Pick one atom in a silicon crystal and let a sideways-shaking wave run past it, along an edge of the crystal's cubic cell. The atom is bonded to four neighbours. In the model followed here, each bond resists being stretched and each angle between bonds resists being bent. These two stiffnesses were set only by how silicon responds to slow stretching and squeezing along its cube edges. Now shorten the wave: moving right in the figure, the horizontal scale gives the cube edge, 0.54 nanometres, divided by the wavelength.

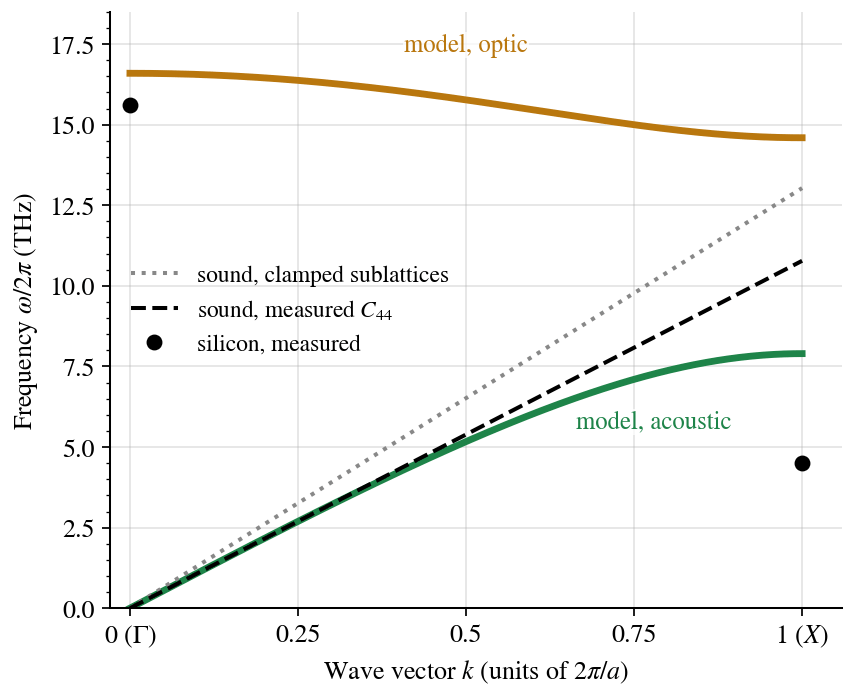

Start at the lower left, where the wave is very long. Around our atom the crystal is simply being sheared, and the atom does something useful: it slips a little relative to its four neighbours. The slip spares the bonds much of their stretching, at the price of more bending. The grey dotted line shows sound if this slip is forbidden. Stiffness goes as the square of the speed, so compare the heights of the dotted and dashed lines at the right edge and square their ratio. Without the slip, the crystal would be nearly one and a half times as stiff against shear as real silicon. With it, the green curve sets off along the dashed line, which is drawn from the measured stiffness.

The two stay together remarkably long. A third of the way across, the wave is only three cube edges long, and they are still hard to tell apart.

At the right edge, one wavelength spans a single cube edge. Our atom's motion can now be pictured like this: it swings up and down while its four neighbours swing left and right, two each way. On the green branch, the timing is such that no bond changes length, as long as the swings are small. Only the bond angles push back. On the orange branch the timing is reversed, and only stretching pushes back. The two curve ends therefore weigh one stiffness against the other: divide the green height by the orange, square it, and bending comes out at a little under a third of stretching.

Now look at the black dot below the green end. It marks how fast the atoms in real silicon swing in this wave. Square the ratio of green end to dot, and the model's push back is about three times too strong.

Could we just weaken the bending to a third? The green end would drop onto the dot, but so would the start of the curve sink, well below the dashed line, because slow shear leans on the same bending. One bending stiffness cannot serve both ends of the journey. Real silicon must have forces that this model lacks, and this short wave, which bends the angles but spares the bonds, brings them into the open. An atom riding a long sound wave gives almost no hint of them.